\section*{Ideality factor and interface-state density: a model with one unknown}

I want the interface-state density $D_s$ of an Au/SiO$_2$/n-Si contact from its ideality factor $n$. I reduce the contact to three charges (metal, interface states, depleted donors) and one unknown, the band bending $\psi>0$ of the silicon in volts.

\subsection*{Premises}

Forward bias $V>0$ makes the metal positive. The oxide has thickness $d$, permittivity $\varepsilon_i$ and no charge inside. The silicon has permittivity $\varepsilon_s$ and uniform doping $N_D$, fully depleted to a width $W$. The interface states have a constant density $D_s$ per area and energy, taken as unbounded in energy, and are filled according to the semiconductor Fermi level. The charges per area on the silicon side are then
\begin{equation}
Q_d=qN_DW=\sqrt{2q\varepsilon_sN_D\psi},\qquad Q_{it}=q^2D_s(\psi-\psi_0),
\end{equation}
with $W=\sqrt{2\varepsilon_s\psi/(qN_D)}$ and $\psi_0$ the band bending at which the states are neutral. The sign of $Q_{it}$ follows because a larger $\psi$ lifts the states relative to the Fermi level and empties them.

Let $\Delta$ be the potential of the silicon surface minus that of the metal. Gauss's law gives $\Delta=(d/\varepsilon_i)(Q_d+Q_{it})$. With metal work function $\Phi_m$, electron affinity $\chi$ and bulk distance $qV_n$ from the Fermi level to the conduction band, the barrier seen from the metal is
\begin{equation}
\phi_b=\Phi_m-\chi-q\Delta=q(\psi+V_n+V).
\end{equation}

\subsection*{Closed solution}

I define
\begin{equation}
a=\frac{q^2D_sd}{\varepsilon_i},\qquad v=\frac{q\varepsilon_sN_Dd^2}{2\varepsilon_i^2},\qquad U=\frac{\Phi_m-\chi}{q}-V_n+a\psi_0 .
\end{equation}
The potential balance becomes a quadratic in $\sqrt\psi$,
\begin{equation}
(1+a)\psi+2\sqrt{v\psi}=U-V,
\end{equation}
and its positive root gives
\begin{equation}
\psi(V)=\frac{v}{(1+a)^2}\left[\sqrt{1+\frac{(1+a)(U-V)}{v}}-1\right]^2,\qquad V<U.
\end{equation}

For the current I take thermionic emission with the same bias-independent oxide transmission in both directions. The two fluxes carry the factors $e^{-q(\psi+V_n)/kT}$ and $e^{-\phi_b/kT}$, so that
\begin{equation}
J=K\,e^{-q\psi/kT}\left(1-e^{-qV/kT}\right),
\end{equation}
where $K$ does not depend on $V$. I define $n$ by
\begin{equation}
\frac1n=\frac{kT}{q}\frac{d}{dV}\ln\frac{J}{1-e^{-qV/kT}}=-\frac{d\psi}{dV}.
\end{equation}
Differentiating the solution gives
\begin{equation}
n=1+a+\sqrt{\frac{v}{\psi}}=1+\frac{d}{\varepsilon_i}\left(\frac{\varepsilon_s}{W}+q^2D_s\right).
\end{equation}

\subsection*{Comparison with the general statement}

For any differentiable charges $Q_d(\psi)$ and $Q_{it}(\psi)$, the balance gives $n=1+(d/\varepsilon_i)(dQ_d/d\psi+dQ_{it}/d\psi)$. Here the two derivatives are $\varepsilon_s/W$ and $q^2D_s$, so the solved model and the general statement agree term by term. Inverting,
\begin{equation}
D_s=\frac1{q^2}\left[\frac{(n-1)\varepsilon_i}{d}-\frac{\varepsilon_s}{W}\right].
\end{equation}
I therefore need both permittivities as well as $d$ and $W$. The work function sits in $U$ and drops out at fixed $W$.

The model also settles which $W$ belongs to a slope taken between two biases. Subtracting the balance at $V_1$ from that at $V_2$ gives
\begin{equation}
n_{12}=-\frac{V_2-V_1}{\psi_2-\psi_1}=1+\frac{d}{\varepsilon_i}\left(\frac{2\varepsilon_s}{W_1+W_2}+q^2D_s\right).
\end{equation}
The arithmetic mean of the two widths replaces $W$, without a small-step approximation.

\subsection*{Numbers}

I take $d$ = 1.5 nm and a local reading $n$ = 1.3 at $V_1$ = 0.2 V and 300 K. The relative permittivity of Si is 11.7 (compiled value, Ioffe Institute). I assume 3.9 for the oxide, a doping of 10¹⁶ cm$^{-3}$ and a band bending of 0.5 V at $V_1$. Then $W_1$ = 254 nm, and the depletion term contributes 0.0177 to $n-1$. The rest gives
\begin{center}
$D_s$ = 4.06 × 10¹² cm$^{-2}$\,eV$^{-1}$.
\end{center}
This density is the model's, since it rests on the assumed parameters.

With $D_s$ and $U$ fixed, the closed solution gives the state at a second bias:
\begin{center}
\begin{tabular}{cccc}
$V$ (V) & $\psi$ (V) & $W$ (nm) & local $n$\\ \hline
0.2 & 0.5 & 254.3 & 1.3\\
0.3 & 0.4231 & 233.9 & 1.3015
\end{tabular}
\end{center}
The depletion width shrinks and $n$ rises. The current ratio is $J_2/J_1$ = 19.58, which gives $n_{12}$ = 1.3007. With the mean width, this slope returns $D_s$ = 4.06 × 10¹² cm$^{-2}$\,eV$^{-1}$, the density I started from.

\subsection*{Check on the filling premise}

If the states followed the metal Fermi level instead, $Q_{it}$ would vary as $q^2D_s(\psi+V)$, and the same balance would give
\begin{equation}
n=1+\frac{\sqrt{v/\psi}}{1+a}\le 1+\frac{d\,\varepsilon_s}{\varepsilon_iW}.
\end{equation}
At $V_1$ this bound is 1.018, below the reading of 1.3. Within the model, no density of states that all follow the metal can produce the reading, whereas states that follow the semiconductor produce it at the density found above.

Which filling of the interface states can produce the reading? The plot shows the local $n$ against $D_s$ for both premises, with $\psi$ = 0.5 V, $d$ = 1.5 nm, $N_D$ = 10¹⁶ cm$^{-3}$ and the relative permittivities 11.7 for Si and 3.9 for the oxide held fixed. The line for states that follow the semiconductor rises through the reading at $D_s$ = 4.06 × 10¹² cm$^{-2}$\,eV$^{-1}$, while the curve for states that follow the metal stays close to 1 at every density shown.

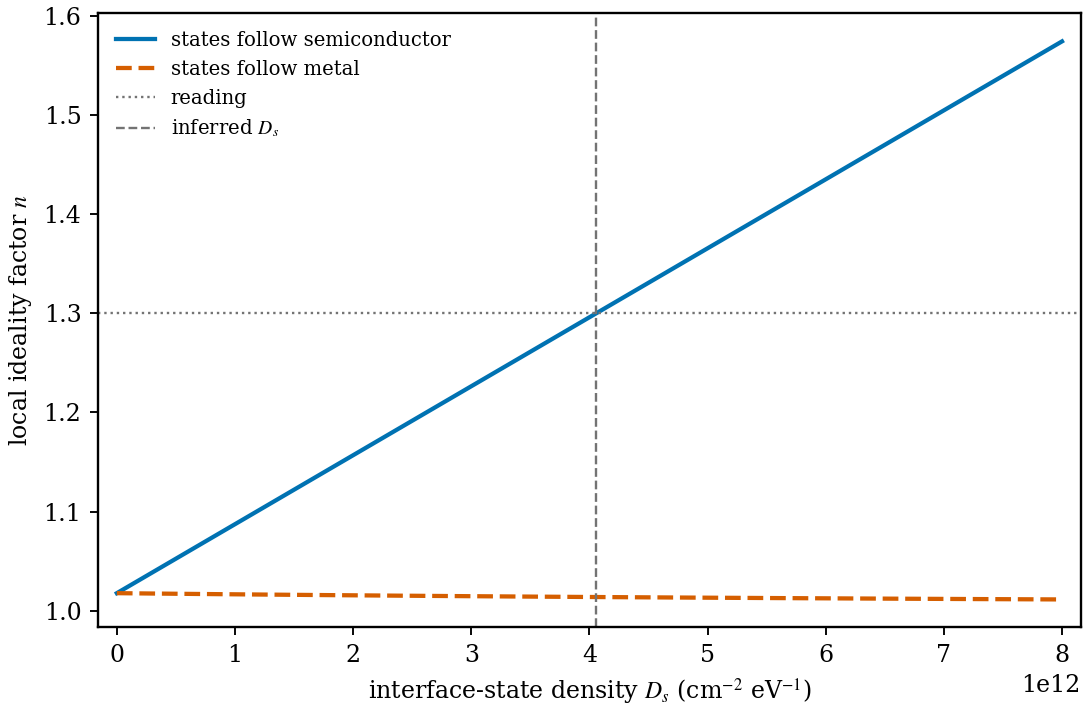

